# Appendix: Square-root isotherm for dissociative adsorption of a diatomic

## Premises and conventions

A gas A$_2$ at pressure $p$ and temperature $T$ is in contact with a surface of many identical sites. Each site holds at most one atom A. Adsorption splits the molecule and puts its atoms on two neighbouring vacant sites; desorption is the reverse step. The adsorbed atoms do not interact, and they hop between sites, so that at equilibrium the occupations of different sites are uncorrelated. The gas is ideal.

The coverage $\theta$ is the fraction of sites that are filled, and $1-\theta$ is the vacant fraction. Rates count molecules per site and unit time. The rate constants $k_a$ and $k_d$ belong to adsorption and desorption and include the number of neighbouring pairs per site. Their ratio is $K=k_a/k_d$, with the unit of an inverse pressure, and $x=Kp$ is the reduced pressure. The subscript w marks quantities from the wrong attempt.

## Wrong attempt

**This derivation is wrong, and so is its answer.**

A molecule that is to adsorb must strike a vacant site, so the adsorption rate is taken as

$$r_a = k_a p\,(1-\theta_w). \tag{W1}$$

Two atoms must meet to leave as a molecule, so the desorption rate is

$$r_d = k_d\,\theta_w^2. \tag{W2}$$

Setting $r_a=r_d$ and dividing by $k_d$ gives

$$\theta_w^2 + x\,\theta_w - x = 0. \tag{W3}$$

The product of the two roots is $-x$, which is negative, so there is one positive root:

$$\theta_w = \frac{\sqrt{x^2+4x}-x}{2}. \tag{W4}$$

At low pressure this gives $\theta_w\to\sqrt{x}$. At high pressure $\theta_w\to1$, and (W3), written as $1-\theta_w=\theta_w^2/x$, gives $1-\theta_w\to 1/x$. The wrong answer thus has a coverage that starts as $p^{1/2}$ and a vacant fraction that falls as $p^{-1}$.

## The symptom

The low-pressure limit raises no alarm. The slope of the isotherm does, because the premises fix it without any rate law.

The occupation $n$ of one site is 0 or 1, so $n^2=n$ and its variance is $\theta-\theta^2=\theta(1-\theta)$. For $M$ uncorrelated sites the variance of the number of atoms is $M\theta(1-\theta)$. In the grand canonical ensemble this variance equals the derivative of the mean number with respect to $\mu_A/k_BT$ at constant temperature, where $\mu_A$ is the chemical potential of an adsorbed atom. Hence

$$\frac{d\theta}{d(\mu_A/k_BT)} = \theta(1-\theta). \tag{1}$$

Equilibrium with the gas requires $2\mu_A=\mu_{A_2}$. For an ideal gas $\mu_{A_2}=\mu^\circ(T)+k_BT\ln(p/p^\circ)$, with $p^\circ$ the standard pressure. At constant temperature, therefore, $d(\mu_A/k_BT)=\tfrac12\,d\ln p$, and

$$\frac{d\theta}{d\ln p}=\frac{\theta(1-\theta)}{2}. \tag{2}$$

The wrong isotherm has a different slope. From (W3), $\ln x = 2\ln\theta_w-\ln(1-\theta_w)$, and differentiation gives

$$\frac{d\ln p}{d\theta_w}=\frac{2}{\theta_w}+\frac{1}{1-\theta_w}=\frac{2-\theta_w}{\theta_w(1-\theta_w)}. \tag{3}$$

Its slope $d\theta_w/d\ln p$ is thus the value required by (2), taken at the same coverage, times $2/(2-\theta_w)$. This factor tends to 1 on an empty surface and to 2 on a full one. The wrong isotherm would need fluctuations that independent atoms on single sites do not have, and the factor 2 near full coverage is the factor between the exponents $-1$ and $-\tfrac12$ of the vacant fraction.

## The faulty line

The fault is in (W1). It counts every molecule that finds one vacant site, whether or not there is a vacant neighbour for the second atom. For uncorrelated sites, a site and a given neighbour are both vacant with probability $(1-\theta)^2$. The line therefore includes a surplus

$$k_ap(1-\theta)-k_ap(1-\theta)^2=k_ap\,\theta(1-\theta), \tag{4}$$

which belongs to vacant sites with a filled neighbour. These events have no place for the second atom, and no desorption event in (W2) is their reverse. First-order adsorption has been set against second-order desorption, and detailed balance is broken.

The size of the violation follows from the wrong answer itself. At coverage $\theta_w$ the ratio of the true adsorption rate to the desorption rate is

$$\frac{k_ap(1-\theta_w)^2}{k_d\theta_w^2}=\frac{x(1-\theta_w)}{\theta_w^2}\,(1-\theta_w)=1-\theta_w, \tag{5}$$

where (W3) makes the fraction equal to 1. Detailed balance requires the ratio 1. A surface prepared at $\theta_w$ with uncorrelated occupations would lose molecules at the net rate $k_d\theta_w^2-k_d\theta_w^2(1-\theta_w)=k_d\theta_w^3$, so $\theta_w$ is not an equilibrium coverage.

## Mended derivation

**Kinetic route.** Take one pair of neighbouring sites. Adsorption changes it from doubly vacant to doubly filled, and desorption changes it back. At equilibrium these two opposite steps balance by themselves, whatever hops also take place. The pair is doubly vacant with probability $(1-\theta)^2$ and doubly filled with probability $\theta^2$, so

$$k_ap\,(1-\theta)^2=k_d\,\theta^2. \tag{6}$$

Both $\theta$ and $1-\theta$ are positive, so the positive square root applies:

$$\frac{\theta}{1-\theta}=\sqrt{Kp}. \tag{7}$$

Solving for the coverage gives

$$\boxed{\theta=\frac{\sqrt{Kp}}{1+\sqrt{Kp}}},\qquad 1-\theta=\frac{1}{1+\sqrt{Kp}}. \tag{8}$$

**Statistical route.** Let $q$ be the partition function of an atom on its site, with energies measured from the same zero as in $\mu^\circ$, and let $\lambda=\exp(\mu_A/k_BT)$. A vacant site has weight 1 and a filled one $\lambda q$. For $M$ independent sites the grand partition function is $(1+\lambda q)^M$, and the mean coverage is

$$\theta=\frac{\lambda q}{1+\lambda q}. \tag{9}$$

The condition $2\mu_A=\mu_{A_2}$ gives $\lambda^2=(p/p^\circ)\exp(\mu^\circ/k_BT)$. Hence $\lambda q=\sqrt{Kp}$ with

$$K=\frac{q^2}{p^\circ}\exp\!\left(\frac{\mu^\circ}{k_BT}\right), \tag{10}$$

and (9) becomes (8). The square root comes from the two atoms that share the chemical potential of one molecule.

**Limits.** For $Kp\to0$ the denominator in (8) tends to 1 and $\theta\to\sqrt{Kp}$. For $Kp\to\infty$ the vacant fraction tends to $(Kp)^{-1/2}$. Differentiating $\ln[\theta/(1-\theta)]=\tfrac12\ln(Kp)$ returns the slope (2), so the symptom is gone.

## How the error depends on pressure

At equal $x$ the wrong coverage is too high. The two isotherms give

$$\frac{\theta_w^2}{1-\theta_w}=x=\frac{\theta^2}{(1-\theta)^2}>\frac{\theta^2}{1-\theta}, \tag{11}$$

and the function $\theta^2/(1-\theta)$ increases with $\theta$, so $\theta_w>\theta$. With $y=\sqrt{x}$ the ratio of the coverages is

$$\frac{\theta_w}{\theta}=\frac{(1+y)\left(\sqrt{y^2+4}-y\right)}{2}=1+\frac{y}{2}+O(y^2). \tag{12}$$

The relative error at low reduced pressure therefore starts as $\tfrac12\sqrt{Kp}$. At high reduced pressure both coverages tend to 1 and the error moves to the vacant sites: the ratio $(1-\theta)/(1-\theta_w)$ grows as $\sqrt{Kp}$.

The pressure needed for a chosen vacant fraction $v$ follows from (7) and (W3):

$$p=\frac{(1-v)^2}{Kv^2},\qquad p_w=\frac{(1-v)^2}{Kv},\qquad \frac{p_w}{p}=v. \tag{13}$$

## Size of the error for H$_2$ on a Ru capping layer

The model is a Ru capping layer under H$_2$ that obeys the premises above, with A = H. Its constant is assumed to be $K=$ 2 Pa$^{-1}$ at 300 K. All numbers below are results of this model.

| $p$ / Pa | $Kp$ | $\theta$ (mended) | $\theta_w$ (wrong) | excess of $\theta_w$ / % | $(1-\theta)/(1-\theta_w)$ |
|---|---|---|---|---|---|
| 0.01 | 0.0200 | 0.124 | 0.132 | 6.36 | 1.01 |
| 0.1 | 0.200 | 0.309 | 0.358 | 15.9 | 1.08 |
| 1 | 2 | 0.586 | 0.732 | 25.0 | 1.55 |
| 10 | 20 | 0.817 | 0.954 | 16.8 | 4.01 |

Over these four pressures the relative excess in coverage first rises and then falls, while the error in the vacant fraction rises throughout. A low pressure does not by itself make the error small; the product $Kp$ sets it.

**Choosing a pressure.** Suppose the layer is to be passivated by hydrogen until a fraction 0.05 of its sites is vacant. The wrong isotherm asks for 9.03 Pa, the mended one for 180 Pa. The wrong pressure is too low by the factor $1/v=$ 20. At that wrong pressure (8) leaves a vacant fraction of 0.191, which is 3.81 times the target.

The vacant fraction is plotted against pressure for both isotherms on logarithmic axes, with $K=$ 2 Pa$^{-1}$ held fixed. The curves nearly coincide at low pressure and separate as the layer fills. The wrong one falls more steeply and so reaches the target of 0.05 at a much lower pressure, where the mended curve still lies well above it.

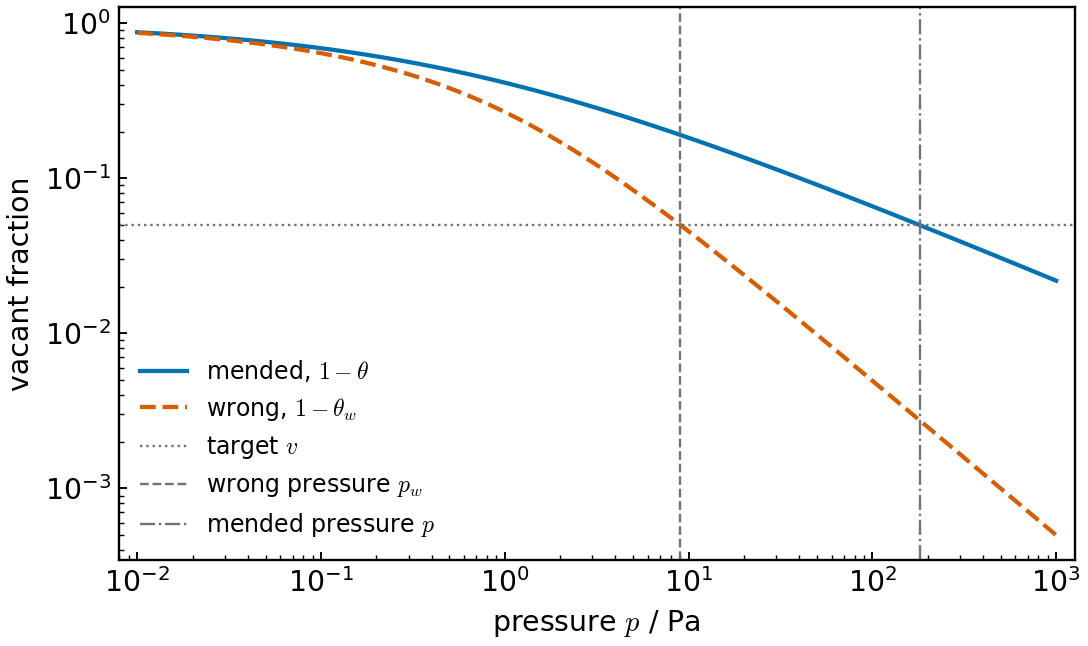

**Extracting a constant.** Suppose instead that a coverage $\theta$ is read at a known pressure and $K$ is sought. The wrong isotherm returns $K_w=\theta^2/[p(1-\theta)]=(1-\theta)K$. With $\Delta G^\circ=-RT\ln(Kp^\circ)$ per mole of H$_2$, the error in the standard free energy of adsorption is

$$\Delta G^\circ_w-\Delta G^\circ=-RT\ln(1-\theta). \tag{14}$$

For a vacant fraction of 0.05 at 300 K this is 7.47 kJ/mol, and adsorption appears too weak.

Readings at one fixed coverage and several temperatures do not reveal the slip. Both isotherms have the form $\ln p=f(\theta)-\ln K(T)$ with different functions $f$, so both give

$$\left(\frac{\partial\ln p}{\partial T}\right)_{\theta}=-\frac{d\ln K}{dT}=-\frac{\Delta H^\circ}{RT^2} \tag{15}$$

and the same standard enthalpy of adsorption $\Delta H^\circ$. The error (14) then falls wholly on the standard entropy, which is shifted by $R\ln(1-\theta)$, here −24.9 J/(mol K). A series of pressures at one temperature does reveal it: a plot of $\ln[\theta/(1-\theta)]$ against $\ln p$ has slope $\tfrac12$ for the mended isotherm, whereas by (3) the wrong one has slope $1/(2-\theta_w)$, which rises from $\tfrac12$ towards 1 as the layer fills.